# Overlay variance predicted from alignment marks: solution key

## Question

An electron-beam writer locates $N$ gold marks on an indium phosphide laser wafer. Translation, common scale and rotation are fitted to the mark readings by unweighted least squares, and the fit predicts where a laser feature must be written. Each coordinate reading has an independent error of standard deviation $s$.

Let $r$ be the distance of the feature from the mark centroid, and let $S$ be the sum of the squared distances of the marks from that centroid. Show that each predicted coordinate has the variance

$$\sigma^2(r)=s^2\left(\frac1N+\frac{r^2}{S}\right).$$

(a) Derive this from the normal equations and evaluate it for the layout below. [9 points]

(b) Derive it again without solving for the fit coefficients. [8 points]

(c) State what each route assumes. [3 points]

**Data.** The layout has 5 marks. Design coordinates $X,Y$ are measured from the wafer centre. A reading $u,v$ is the measured position minus the design position.

| Mark | $X$ (mm) | $Y$ (mm) | $u$ (nm) | $v$ (nm) |
|---|---|---|---|---|
| 1 | -18.0 | -12.0 | -28.0 | -12.0 |
| 2 | 17.0 | -14.0 | 58.0 | -88.0 |
| 3 | 15.0 | 16.0 | 83.0 | -9.0 |
| 4 | -13.0 | 18.0 | 51.0 | 22.0 |
| 5 | 4.0 | -3.0 | 36.0 | -51.0 |

The reading error is $s=$ 12 nm. The feature has the design coordinates $X=$ 20 mm and $Y=$ 9 mm. The standard deviation allowed for each predicted coordinate is 7 nm.

## Conventions for both solutions

Place the origin at the centroid of the design positions. Mark $i$ then has coordinates $(x_i,y_i)$ with

$$\sum_i x_i=\sum_i y_i=0,\qquad S=\sum_i(x_i^2+y_i^2)>0.$$

The condition $S>0$ means that the marks do not all coincide, so $N\ge2$. The feature lies at $(x,y)$, with $r^2=x^2+y^2$.

Let the wafer be scaled by a factor $k\ge0$, turned anticlockwise by an angle $\varphi$ and shifted by $(t_x,t_y)$. The displacement of a point from its design position is

$$U(x,y)=t_x+px-qy,\qquad V(x,y)=t_y+py+qx,$$

$$p=k\cos\varphi-1,\qquad q=k\sin\varphi.$$

Every real pair $(p,q)$ occurs for some $k\ge0$ and $\varphi$. The fit is therefore linear in four free coefficients, and no small-angle approximation is needed.

The readings are

$$u_i=U(x_i,y_i)+\varepsilon_i,\qquad v_i=V(x_i,y_i)+\eta_i.$$

The $2N$ errors $\varepsilon_i,\eta_i$ have zero mean and variance $s^2$, and they are mutually uncorrelated. Design coordinates carry no error, so a predicted position has the same variance as the predicted displacement. The variance sought is that of the prediction; it contains no later error of the beam when it writes the feature.

## Solution (a): normal equations and error propagation

**Step 1: the fit.** Least squares minimises

$$Q=\sum_i\left[(u_i-t_x-px_i+qy_i)^2+(v_i-t_y-py_i-qx_i)^2\right].$$

Setting $\partial Q/\partial t_x=0$ gives

$$\sum_iu_i-Nt_x-p\sum_ix_i+q\sum_iy_i=0.$$

The last two sums vanish. The same holds for $t_y$, so

$$\hat t_x=\frac1N\sum_iu_i,\qquad \hat t_y=\frac1N\sum_iv_i.$$

Setting $\partial Q/\partial p=0$ gives

$$\sum_i(x_iu_i+y_iv_i)-t_x\sum_ix_i-t_y\sum_iy_i-pS+q\sum_i(x_iy_i-y_ix_i)=0.$$

The terms in $t_x$, $t_y$ and $q$ vanish. Setting $\partial Q/\partial q=0$ gives, after the same cancellations,

$$\sum_i(y_iu_i-x_iv_i)+qS=0.$$

Hence

$$\hat p=\frac1S\sum_i(x_iu_i+y_iv_i),\qquad \hat q=\frac1S\sum_i(x_iv_i-y_iu_i).$$

The matrix of second derivatives of $Q$ is $2\,\mathrm{diag}(N,N,S,S)$. It is positive definite, so this stationary point is the unique minimum.

**Step 2: errors of the coefficients.** Inserting the readings into the four estimates leaves

$$\hat t_x-t_x=\frac1N\sum_i\varepsilon_i,\qquad \hat t_y-t_y=\frac1N\sum_i\eta_i,$$

$$\hat p-p=\frac1S\sum_i(x_i\varepsilon_i+y_i\eta_i),\qquad \hat q-q=\frac1S\sum_i(x_i\eta_i-y_i\varepsilon_i).$$

Variances of uncorrelated errors add with squared coefficients:

$$\mathrm{Var}\,\hat t_x=\mathrm{Var}\,\hat t_y=\frac{s^2}{N},\qquad \mathrm{Var}\,\hat p=\mathrm{Var}\,\hat q=\frac{s^2}{S^2}\sum_i(x_i^2+y_i^2)=\frac{s^2}{S}.$$

The covariance of $\hat p$ and $\hat q$ is

$$\frac{s^2}{S^2}\sum_i(-x_iy_i+y_ix_i)=0.$$

The covariance of a translation with $\hat p$ or $\hat q$ is proportional to $\sum_ix_i$ or $\sum_iy_i$, and so it vanishes. The two translations use different readings and are uncorrelated. All six covariances are therefore zero.

**Step 3: error of the prediction.** The predicted $x$ displacement is $\hat U=\hat t_x+\hat px-\hat qy$. Its variance is

$$\mathrm{Var}\,\hat U=\frac{s^2}{N}+x^2\frac{s^2}{S}+y^2\frac{s^2}{S}=s^2\left(\frac1N+\frac{r^2}{S}\right).$$

For $\hat V=\hat t_y+\hat py+\hat qx$ the squares $x^2$ and $y^2$ exchange places, and the sum is the same. The covariance of the two predictions is

$$\mathrm{Cov}(\hat U,\hat V)=xy\frac{s^2}{S}-yx\frac{s^2}{S}=0.$$

The prediction error thus has the same variance along every direction in the wafer plane. The mean squared length of the error vector is $2\sigma^2(r)$.

**Step 4: a check by counting.** Summing $\sigma^2$ over both coordinates of all marks gives

$$2s^2\sum_i\left(\frac1N+\frac{r_i^2}{S}\right)=2s^2(1+1)=4s^2,$$

where $r_i^2=x_i^2+y_i^2$. The factor 4 is the number of fitted coefficients, as it must be for the trace of a projection onto a four-dimensional space.

**Step 5: numbers.** The centroid lies at $X=$ 1 mm, $Y=$ 1 mm. The marks give $S=$ 1942 mm², and the feature lies at $r=$ 20.6 mm. The fitted coefficients are:

- $\hat t_x=$ 40 nm and $\hat t_y=$ −27.6 nm;
- $\hat p=$ 2.03 × 10⁻⁶ and $\hat q=$ −1.66 × 10⁻⁶.

The predicted displacement of the feature is 91.8 nm along $x$ and −43.0 nm along $y$. The standard deviation of each value is

$\sigma=$ 7.77 nm.

The translation term alone would give $s/\sqrt N=$ 5.37 nm. The scale and rotation term alone would give $sr/\sqrt S=$ 5.61 nm. The second is the larger because the feature lies farther from the centroid than the root-mean-square mark distance $\sqrt{S/N}=$ 19.7 mm.

For an allowed standard deviation $\sigma_{\max}\ge s/\sqrt N$, solving $\sigma(r)=\sigma_{\max}$ gives the radius

$$r_{\max}=\sqrt{S\left(\frac{\sigma_{\max}^2}{s^2}-\frac1N\right)}.$$

Here $r_{\max}=$ 16.5 mm. The feature lies outside this circle, so its prediction does not meet the allowance.

Step 5 of solution (a) is illustrated by plotting $\sigma(r)$ and its two separate terms against the distance from the centroid, for the given layout with $N=$ 5, $S=$ 1942 mm² and $s=$ 12 nm. The prediction curve starts at the translation value and crosses the allowed 7 nm at $r_{\max}=$ 16.5 mm, before it reaches the feature. The scale and rotation term overtakes the translation term at $r=\sqrt{S/N}=$ 19.7 mm, also short of the feature.

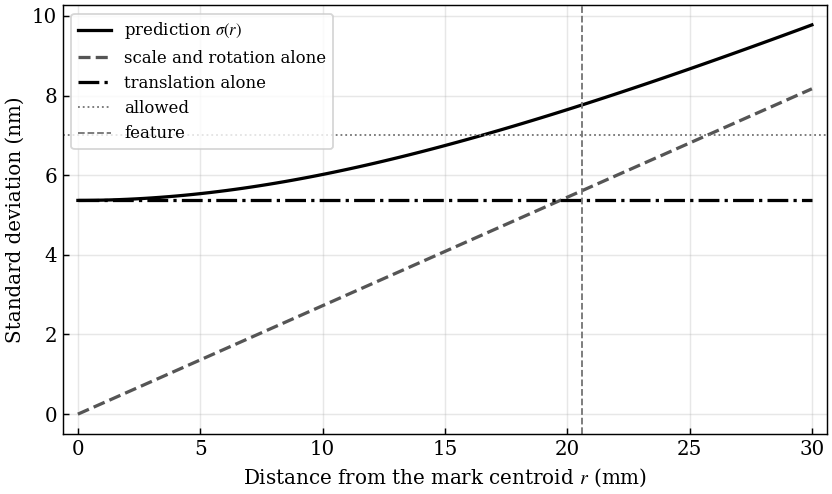

## Solution (b): the distortion to which the marks are least sensitive

This route asks how far a permitted distortion can move the feature for a given total movement of the marks. The answer fixes the variance.

**Step 1: a space of distortions.** Write a point as $z=x+\mathrm i y$ and a displacement as $f=U+\mathrm iV$. The permitted distortions are

$$f(z)=a+bz,\qquad a=t_x+\mathrm i t_y,\quad b=p+\mathrm i q,$$

and they form a real vector space of dimension four. For two sets of complex values at the marks, define the real inner product

$$\langle f,h\rangle=\mathrm{Re}\sum_i f_i^*h_i .$$

This is the ordinary dot product of the $2N$ real coordinates. For a permitted distortion, $\sum_iz_i=0$ removes the cross term, so

$$\|f\|^2=\sum_i|a+bz_i|^2=N|a|^2+S|b|^2.$$

The norm vanishes for $a=b=0$ alone. A permitted distortion is therefore fixed by its values at the marks.

**Step 2: the prediction as an inner product.** Let the feature lie at $\zeta=x+\mathrm iy$, with $|\zeta|=r$. Its $x$ displacement under a permitted distortion is the linear functional $\ell(f)=\mathrm{Re}\,f(\zeta)$. By the Riesz theorem for a finite-dimensional inner-product space, there is one permitted distortion $g$ with

$$\ell(f)=\langle g,f\rangle\quad\text{for every permitted }f.$$

Collect the reading errors in the set $e_i=\varepsilon_i+\mathrm i\eta_i$. Least squares projects the readings orthogonally onto the permitted distortions. The fitted distortion therefore differs from the true one by the projection $\delta$ of $e$. Since $e-\delta$ is orthogonal to $g$, the prediction error is

$$\ell(\delta)=\langle g,\delta\rangle=\langle g,e\rangle=\sum_i\left(\mathrm{Re}\,g_i\,\varepsilon_i+\mathrm{Im}\,g_i\,\eta_i\right).$$

The errors are uncorrelated with variance $s^2$, so

$$\sigma^2=s^2\sum_i|g_i|^2=s^2\|g\|^2.$$

**Step 3: the norm as a maximum.** The Cauchy–Schwarz inequality gives $\ell(f)^2=\langle g,f\rangle^2\le\|g\|^2\|f\|^2$, with equality for $f=g$. Hence

$$\frac{\sigma^2}{s^2}=\max_{f\ne0}\frac{[\mathrm{Re}\,f(\zeta)]^2}{\|f\|^2}=\max_{(a,b)\ne(0,0)}\frac{[\mathrm{Re}(a+b\zeta)]^2}{N|a|^2+S|b|^2}.$$

The variance is large when some permitted distortion moves the feature far while it moves the marks little.

**Step 4: the maximum.** The triangle inequality gives $|\mathrm{Re}(a+b\zeta)|\le|a|+|b|r$. A second use of the Cauchy–Schwarz inequality, now for two pairs of real numbers, gives

$$(|a|+|b|r)^2=\left(\sqrt N|a|\cdot\frac1{\sqrt N}+\sqrt S|b|\cdot\frac r{\sqrt S}\right)^2\le\left(N|a|^2+S|b|^2\right)\left(\frac1N+\frac{r^2}S\right).$$

The ratio therefore cannot exceed $1/N+r^2/S$. The choice $a=1/N$, $b=\zeta^*/S$ reaches this bound, because then

$$\mathrm{Re}(a+b\zeta)=\frac1N+\frac{r^2}S,\qquad N|a|^2+S|b|^2=\frac1N+\frac{r^2}S.$$

It follows that

$$\sigma^2(r)=s^2\left(\frac1N+\frac{r^2}S\right).$$

For a coordinate along a direction at angle $\chi$ to the $x$ axis, the functional is $\mathrm{Re}[\mathrm e^{-\mathrm i\chi}f(\zeta)]$. Multiplying $f$ by a phase factor leaves $\|f\|$ unchanged, so the maximum and the variance are the same for every direction.

**Step 5: the weights of the marks.** The distortion

$$g(z)=\frac1N+\frac{\zeta^*z}S$$

is the one required in Step 2, since for every $f=a+bz$

$$\sum_ig_i^*f_i=\frac1N\,Na+\frac{\zeta}{S}\,Sb=a+b\zeta=f(\zeta).$$

Its real and imaginary parts are the weights with which the readings $u_i$ and $v_i$ enter the predicted $x$ displacement:

$$\mathrm{Re}\,g_i=\frac1N+\frac{xx_i+yy_i}S,\qquad \mathrm{Im}\,g_i=\frac{xy_i-yx_i}S.$$

For the given layout they are:

| Mark | Weight of $u_i$ | Weight of $v_i$ |
|---|---|---|
| 1 | -0.0394 | -0.0489 |
| 2 | 0.2947 | -0.2127 |
| 3 | 0.3988 | 0.0891 |
| 4 | 0.1331 | 0.2240 |
| 5 | 0.2129 | -0.0515 |

Their squares sum to 0.4188. Multiplying the square root of this sum by $s$ gives 7.77 nm, in agreement with solution (a).

## Solution (c): what each route assumes

**Both routes** take the design coordinates as free of error, the marks as not all coincident and the fit as unweighted. Both take the reading errors as uncorrelated with equal variance $s^2$. Neither uses a Gaussian distribution, and neither uses an elastic or thermal property of gold or indium phosphide.

**Route (a)** assumes that the four coefficients can be found separately. The centroid origin and the shared coefficients $p,q$ of the two axes provide this, because they make the normal matrix diagonal. The route then needs the variances and covariances of the coefficients.

**Route (b)** assumes that the permitted distortions form a finite-dimensional vector space and that the fit is an orthogonal projection in the dot product of the readings. It needs neither the estimates of the coefficients nor their covariances.

The weights show what follows when a shared premise is dropped while the same fit is kept:

- **Unequal variances.** If the readings $u_i,v_i$ have uncorrelated errors of variances $\sigma_{u,i}^2,\sigma_{v,i}^2$, the predicted $x$ coordinate has the variance $\sum_i[(\mathrm{Re}\,g_i)^2\sigma_{u,i}^2+(\mathrm{Im}\,g_i)^2\sigma_{v,i}^2]$.
- **A common error.** The weights of the $u_i$ sum to 1, since $\sum_iz_i=0$. An additional error shared by all $u_i$, uncorrelated with the others and of variance $\sigma_c^2$, therefore adds $\sigma_c^2$ to the variance of the predicted $x$ coordinate. More marks do not reduce this part.
- **Another distortion.** Let the true displacement be $w(z)$, not of the form $a+bz$. The mean predicted $x$ displacement is then $\langle g,w\rangle$, and the variance about this mean is still $s^2\|g\|^2$. The mean squared prediction error is $\sigma^2(r)+[\langle g,w\rangle-\mathrm{Re}\,w(\zeta)]^2$.

The formula for $\sigma^2(r)$ is thus the full mean squared error of a predicted coordinate when the wafer distortion consists of translation, common scale and rotation, and the reading errors have zero mean.